Premises and statement

Student: Take a model of [Ru(bpy)₃]²⁺, with bpy for 2,2′-bipyridine, in which six identical nitrogen donors sit at the corners of a regular octahedron. The angular overlap model adds one contribution per donor, so I get a threefold degenerate t₂g level. How can the chelate rings split it when no donor has moved?

Lecturer: Through the phases with which two donors enter one conjugated orbital. Fix the premises first. The metal is at the origin, and the donors lie at equal distances on ±x, ±y and ±z, which is what orthoaxial means. Three identical planar chelates each join two donors at a right angle, one chelate in each coordinate plane, so the complex has D₃ symmetry. Each chelate has a mirror plane that exchanges its donors. We use a real one-electron Hamiltonian H in an orthonormal basis, with no coupling between orbitals of different chelates. The symbols yz, xz and xy stand for the normalised t₂g orbitals, with the signs of these polynomials.

Student: You have left out the σ bonds.

Lecturer: We take σ bonding, and π bonding within the chelate planes, to be additive. The t₂g functions vanish on the axes, so σ bonding neither shifts them nor mixes them with the other two d orbitals. The two in-plane π orbitals of the chelate in the xy plane both match xy and shift it by 2e∥, where e∥ is the contribution of one donor. The other chelates do the same to yz and xz. We include this shift in the common t₂g energy E_d and measure further shifts ε from E_d, positive upward. What remains is the π system made of p orbitals perpendicular to each chelate plane.

Student: Give those their own parameter e⊥. Each donor is then anisotropic. Isn't that enough for a splitting?

Lecturer: No. In the additive model, the perpendicular p orbitals of the chelate in the xy plane shift xz and yz by e⊥ each and do not connect them. Three chelates give every t₂g orbital 2e⊥, so the level stays degenerate whatever e∥ and e⊥ are.

Now let each chelate be conjugated, and orient all its perpendicular p orbitals the same way. Its mirror plane sorts the π orbitals into two types: ψ, with equal coefficients on the two donors, and χ, with opposite coefficients. Orbital k has energy E_k, and we assume that no E_k equals E_d. I claim that, to second order in the metal–chelate coupling, a chelate with donors on +x and +y acts as follows:

(xz + yz)/√2 is shifted by e_ψ,
(xz − yz)/√2 is shifted by e_χ.   (1)

Here e_ψ comes from the ψ orbitals and e_χ from the χ orbitals. In the tris-chelate, t₂g divides into a single level a₁ and a pair e, with

ε(a₁) = 2e_χ,
ε(e) = (3e_ψ + e_χ)/2,
D = ε(e) − ε(a₁) = (3/2)(e_ψ − e_χ).   (2)

This trigonal splitting by phase coupling is the Orgel effect. With our convention, negative D puts a₁ above e.

First derivation: perturbation matrices, chelate by chelate

Lecturer: Put donor A on +x and donor B on +y. Assume that the metal couples to the chelate through the donor atoms alone, and that each of these couplings has cylindrical symmetry about its bond. The p_z orbital on A then couples to xz, the one d orbital that has π symmetry about the x axis and is odd in z. Call the matrix element t. The p_z orbital on B couples to yz with the same t. For a chelate orbital k with donor coefficients c_A and c_B,

⟨k|H|xz⟩ = t c_A,   ⟨k|H|yz⟩ = t c_B.

Assume that these elements are small compared with |E_d − E_k|. Degenerate second-order perturbation theory then gives the shifts as the eigenvalues of the matrix

W_ab = Σ_k ⟨a|H|k⟩⟨k|H|b⟩/(E_d − E_k),   (3)

where a and b are t₂g orbitals. A ψ orbital has c_A = c_B = c_k and adds t²c_k²/(E_d − E_k) to all four entries of the block of xz and yz. A χ orbital has c_A = −c_B = c_k and adds that expression to the diagonal entries and its negative to the off-diagonal ones. With sums over the orbitals of each type, define

e_ψ = Σ_ψ 2t²c_k²/(E_d − E_k),
e_χ = Σ_χ 2t²c_k²/(E_d − E_k).   (4)

An orbital below E_d contributes a positive term, and one above E_d a negative term. Write s = (e_ψ + e_χ)/2 and δ = (e_ψ − e_χ)/2. The block is

| s   δ |
| δ   s |

Its eigenvector (xz + yz)/√2 has the eigenvalue s + δ = e_ψ, and (xz − yz)/√2 has s − δ = e_χ. That is statement (1).

Student: Your δ rests on the relative sign of two coefficients. I can reverse the p orbital on B at will, and an energy cannot depend on my choice.

Lecturer: Reverse it, and both c_B and its matrix element with yz change sign. Their product, which is what enters (3), stays the same.

Student: Then where is the additive model in this?

Lecturer: Take two unconnected donors, each with one p orbital of energy E_p. The combinations (p_A ± p_B)/√2 have the same energy, and c_k² = 1/2 for both. Equation (4) gives e_ψ = e_χ = t²/(E_d − E_p), which is e⊥, and δ = 0. The additive model is the case in which the off-diagonal contributions of ψ and χ cancel.

Student: Now I can do three chelates myself. I permute x → y → z → x and add the blocks. That gives 2s on the diagonal and +δ everywhere else, so (yz + xz + xy)/√3 is shifted by 2s + 2δ = 2e_ψ. You claimed 2e_χ.

Lecturer: Your chelates are (+x, +y), (+y, +z) and (+z, +x). They use each positive donor twice and no negative donor. If the threefold axis is to lie along (1, 1, 1), a proper set is (+x, −y), (+y, −z) and (+z, −x). Near the −y axis the function yz has the sign of −z, so its matrix element with p_z there is −t. The metal partners of ψ and χ become

chelate (+x, −y):   ψ with (xz − yz)/√2,   χ with (xz + yz)/√2,
chelate (+y, −z):   ψ with (xy − xz)/√2,   χ with (xy + xz)/√2,
chelate (+z, −x):   ψ with (yz − xy)/√2,   χ with (yz + xy)/√2.

Each block now has −δ off the diagonal. The sum in (3) runs over the orbitals of all three chelates, so the blocks add. Each d orbital occurs in two blocks and each pair of d orbitals in one. In the basis yz, xz, xy the matrix W is

| 2s   −δ   −δ |
| −δ   2s   −δ |
| −δ   −δ   2s |   (5)

The function (yz + xz + xy)/√3 is an eigenvector with the eigenvalue 2s − 2δ = 2e_χ. It is unchanged by the cyclic permutation and by the twofold rotation (x, y, z) → (−y, −x, −z), so it is a₁. Any vector whose components sum to zero has the eigenvalue 2s + δ = (3e_ψ + e_χ)/2. These vectors fill a plane that the threefold rotation turns within itself, so they form the e pair. The difference is D = 3δ, which completes (2).

Student: But you stated (1) for a chelate on +x and +y, and your set has no such chelate. Could another way of joining the donors change the sign of D?

Lecturer: A chelate on half-axes with signs η and η′ has the off-diagonal element ηη′δ. In any tris-chelate each of the six half-axes is used once, three of them negative, so the product of the three off-diagonal elements is −δ³. With m = 2s − ε, the secular determinant is therefore

m³ − 3δ²m − 2δ³ = (m − 2δ)(m + δ)².

Its roots are those just found. They hold for both enantiomers and for every orientation, including the set (+x, +y), (−y, +z), (−z, −x).

Second derivation: symmetry orbitals about the threefold axis

Student: That argument hangs on the signs of individual bond integrals, and it uses perturbation theory from the start. Can you do without both?

Lecturer: Yes. Discard t and the matrix W. Assume instead that the interaction of the metal with one chelate has the two mirror planes of that chelate. Take local coordinates u along the bisector of the two bonds, v perpendicular to u in the chelate plane, and w normal to the plane. The five d functions are

uv,   (u² − v²)/2,   (2w² − u² − v²)/(2√3),   uw,   vw.

With a common radial and normalising factor they are orthonormal. Every orbital of the perpendicular π system is odd in w, so it cannot couple to the first three. A ψ orbital is even in v and couples to uw. A χ orbital is odd in v and couples to vw. Call the matrix element h_k in either case.

For a single chelate, let an eigenfunction of energy E have the amplitude a on uw and the amplitudes b_k on the ψ orbitals. The eigenvalue equations are

(E − E_d)a = Σ_ψ h_k b_k,   (E − E_k)b_k = h_k a.

For E different from the E_k, eliminating b_k gives E − E_d = S_ψ(E). The same steps for vw give E − E_d = S_χ(E), where

S_ψ(E) = Σ_ψ h_k²/(E − E_k),
S_χ(E) = Σ_χ h_k²/(E − E_k).   (6)

Now scale all h_k by a small factor λ. Both functions are of order λ² and are smooth near E_d. The root that tends to E_d differs from it by order λ², so replacing S(E) by S(E_d) changes that root by order λ⁴. To second order the shifts are

e_ψ = S_ψ(E_d),   e_χ = S_χ(E_d).   (7)

For donors on +x and +y we have u = (x + y)/√2, v = (x − y)/√2 and w = z. Then uw = (xz + yz)/√2 and vw = (xz − yz)/√2, which proves (1) again.

Student: And for three chelates you add three blocks, which is the first derivation in other letters.

Lecturer: No, we divide the whole molecular orbital problem by symmetry before eliminating anything. Take new axes, with Z along the threefold axis and X along the bisector of chelate 0. The plane of that chelate is tilted about X by an angle τ from the XY plane:

u = X,   v = Y cos τ + Z sin τ,   w = −Y sin τ + Z cos τ.

Write d₀ = (2Z² − X² − Y²)/(2√3) and Q = (X² − Y²)/2. Since Z² − Y² = √3 d₀ + Q, multiplying out gives

uw = XZ cos τ − XY sin τ,
vw = (√3/2) d₀ sin 2τ + (1/2) Q sin 2τ + YZ cos 2τ.   (8)

The unit vectors to the two donors have u = 1/√2, v = ±1/√2 and w = 0, so their Z components are ±(sin τ)/√2. The corners of a regular octahedron have direction cosines ±1/√3 with a threefold axis. Hence sin τ = √(2/3). We choose cos τ = √(1/3); the other sign gives the mirror image. Then sin 2τ = 2√2/3 and cos 2τ = −1/3, and (8) becomes

uw = d₂,   vw = √(2/3) d₀ + √(1/3) d₁,   (9)

with the orthonormal functions

d₁ = √(2/3) Q − √(1/3) YZ,
d₂ = −√(2/3) XY + √(1/3) XZ.

Student: The d shell contains two e pairs in D₃. Why should d₁ and d₂ belong to the same pair, and why to t₂g?

Lecturer: Chelate j, for j = 0, 1, 2, is obtained by a rotation through φ_j = 2πj/3. This replaces X by X cos φ_j + Y sin φ_j and Y by −X sin φ_j + Y cos φ_j. At these angles cos 2φ_j = cos φ_j and sin 2φ_j = −sin φ_j, and substitution gives

d₀ → d₀,
d₁ → d₁ cos φ_j + d₂ sin φ_j,
d₂ → −d₁ sin φ_j + d₂ cos φ_j.

The twofold rotation about X keeps d₀ and d₁ and reverses d₂. So d₀ is a₁, and d₁ and d₂ form one e pair. All three vanish in the donor directions (1/√2, ±1/√6, ±1/√3) of chelate 0, with the signs taken together. The rotations mix them among themselves, so they vanish in all six donor directions. A d function that vanishes on all three bond axes is a combination of yz, xz and xy. These three functions therefore span t₂g and have the energy E_d. By (9), the other e pair has no coupling to the ψ and χ orbitals.

Student: You still have to combine the ligand orbitals.

Lecturer: Take one ψ orbital of chelate 0 and its rotated copies ψ_j, and likewise one χ orbital and its copies χ_j. Let h stand for the h_k of the orbital concerned. Rotating (9) gives the matrix elements with d₀, d₁ and d₂, in that order:

ψ_j:   0,   −h sin φ_j,   h cos φ_j,
χ_j:   √(2/3) h,   √(1/3) h cos φ_j,   √(1/3) h sin φ_j.

For L = ψ or χ, form the orthonormal combinations

L_a = √(1/3) Σ_j L_j,
L_c = √(2/3) Σ_j L_j cos φ_j,
L_s = √(2/3) Σ_j L_j sin φ_j.

They keep the energy E_k, because different chelates are not coupled. The sums of cos φ_j, of sin φ_j and of their product vanish, and the sums of cos²φ_j and of sin²φ_j are 3/2. The nonzero matrix elements are thus

d₀ with χ_a:   √2 h,
d₁ with ψ_s:   −√(3/2) h,
d₁ with χ_c:   h/√2,
d₂ with ψ_c:   √(3/2) h,
d₂ with χ_s:   h/√2.

No ligand combination couples to two of the metal functions. The problem separates into one block for each metal function, and in each block we eliminate the ligand amplitudes as we did for (6). The squares of the matrix elements give

a₁:   E − E_d = 2S_χ(E),
e:   E − E_d = (3/2)S_ψ(E) + (1/2)S_χ(E).   (10)

No expansion in the coupling has been made in (10). To second order we put E = E_d on the right and use (7). This gives ε(a₁) = 2e_χ and ε(e) = (3e_ψ + e_χ)/2, and their difference completes (2).

Student: The absence of ψ from the a₁ equation might be an accident of your tilt angle.

Lecturer: It follows from D₃. The twofold rotation of a chelate reverses both v and w, so it keeps χ and reverses ψ. It also exchanges the other two chelates. Hence χ_a is a₁ and ψ_a is a₂, while the remaining combinations are e. The ψ orbitals contain no a₁ combination, so they cannot mix with d₀ at any coupling strength.

Student: You have defined e_ψ and e_χ twice, in (4) and in (7). Are they the same quantities?

Lecturer: Add the bond premise of the first route to the second. Then h_k = (tc_k + tc_k)/√2 = √2 tc_k for either type, and (7) turns into (4).

A model of the bipyridine complex

Student: Nothing so far shows that conjugation makes the two parameters differ.

Lecturer: Represent each bipyridine by a Hückel chain N–C–C–N, with the metal coupled to the nitrogen atoms by t. Put the carbon p energy at zero. Call the nitrogen p energy α_N, the N–C matrix element β and the central C–C element β_c. In the ψ block, the in-phase nitrogen combination has the energy α_N, the in-phase carbon combination has β_c, and they are coupled by β. In the χ block, β_c is replaced by −β_c. The chain energies are

ψ:   (α_N + β_c)/2 ± √[(α_N − β_c)²/4 + β²],
χ:   (α_N − β_c)/2 ± √[(α_N + β_c)²/4 + β²].

Each metal partner couples to its nitrogen combination with the element t. Eliminating first the carbon amplitude and then the nitrogen amplitude gives

S_ψ(E) = t²/[E − α_N − β²/(E − β_c)],
S_χ(E) = t²/[E − α_N − β²/(E + β_c)].   (11)

Cut the central bond by setting β_c = 0, and the two functions coincide. The two equations (10) then coincide too, and the splitting vanishes at any t. In this model the splitting needs the π bond that connects the two halves of the chelate.

Student: With that bond in place, which level is on top?

Lecturer: Assume the round parameters α_N = −1.5 eV, β = −2.5 eV, β_c = −2.0 eV, E_d = −1.0 eV and t = 0.3 eV. The numbers that follow belong to this model and are not measured properties of the ruthenium complex. In ascending order the chain levels are ψ at −4.26 eV, χ at −2.80 eV, ψ at 0.762 eV and χ at 3.30 eV. Assume four π electrons per chain. The highest filled orbital is then of type χ and lies below E_d, and the lowest empty one is of type ψ and lies above E_d.

Equations (7) and (11) give e_ψ = −15.7 meV and e_χ = 34.8 meV. The chain thus lowers one metal partner, as a π acceptor, and raises the other, as a π donor. From (2),

ε(a₁) = 69.7 meV,   ε(e) = −6.06 meV,   D = −75.7 meV.

So a₁ lies above e. An additive model with e⊥ = s would put all three orbitals at their weighted mean, e_ψ + e_χ = 19.2 meV.

Student: The sign might be a product of stopping at second order.

Lecturer: Solve (10) with (11) for the roots near E_d. The shifts are 66.7 meV for a₁ and −5.82 meV for e, so D = −72.5 meV. Diagonalising the matrix of all fifteen orbitals, three on the metal and twelve on the chains, gives the same values. The sign stands, and for these parameters (2) overestimates the size of the splitting by 4.4 percent. If we assume six metal electrons in addition to the twelve of the chains, nine orbitals are filled, and the highest of them is this a₁ orbital.

The comparison of the roots of (10) with the second-order shifts (2) can be repeated as we weaken the central bond. The plot shows both against β_c, with α_N = −1.5 eV, β = −2.5 eV, E_d = −1.0 eV and t = 0.3 eV held fixed. In either treatment a₁ lies above e, and the gap closes at β_c = 0, where the two halves of each chelate are disconnected.

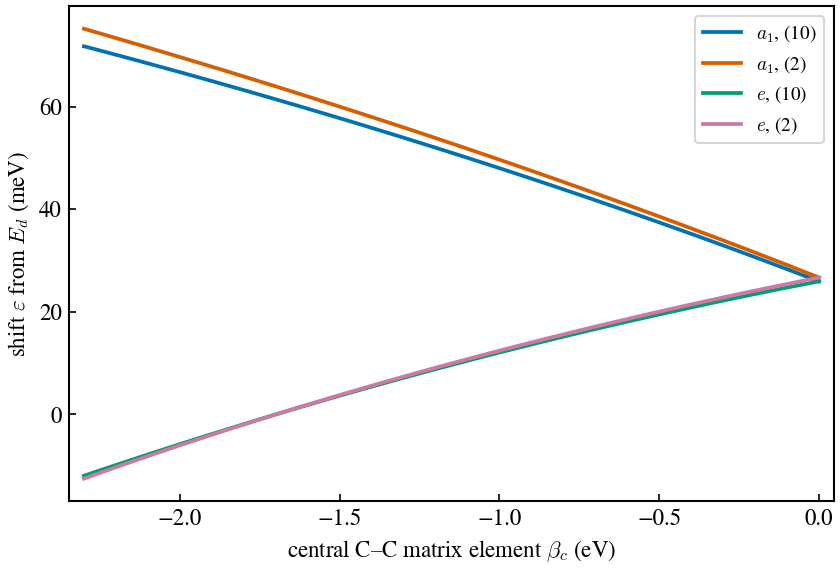

What each route assumes

Student: The two routes agree, but they share premises, so their agreement cannot test those. Which are they?

Lecturer: Both use a one-electron Hamiltonian in an orthonormal basis, so (2) is a statement about orbital energies. Both take three identical planar chelates with orthoaxial donors, and no coupling between chelates. Both treat σ and in-plane π bonding as additive, which makes t₂g degenerate before the perpendicular π systems act. Both require E_d to differ from every E_k.

Student: And what does the first route add?

Lecturer: It assumes that the coupling passes through the donor atoms and has cylindrical symmetry about each bond. It assumes from (3) onward that the coupling is small compared with the energy gaps. In return it expresses e_ψ and e_χ through donor coefficients and a single bond integral, and it finds the energies without the threefold symmetry, which serves to label them. The orthoaxial geometry enters when each donor p orbital is matched to a single t₂g function.

Student: The second route seems to get by on D₃ symmetry.

Lecturer: It needs more. The group D₃ has no mirror planes, so the two mirror planes of each metal–chelate interaction are a separate premise: each chelate couples to the metal as it would if the others were absent. That premise gives one element h_k per chelate orbital, and h_k may include direct coupling to any atom of the chelate. The orthoaxial geometry enters through τ. By (8), the coefficient of S_χ in the a₁ equation is three times the squared weight of d₀ in vw, or (9/4) sin²2τ, and this equals 2 at the octahedral tilt. The same tilt puts both metal partners inside t₂g. Weak coupling enters in the last step, so (10) holds at any coupling strength within these premises, and (2) is its second-order limit.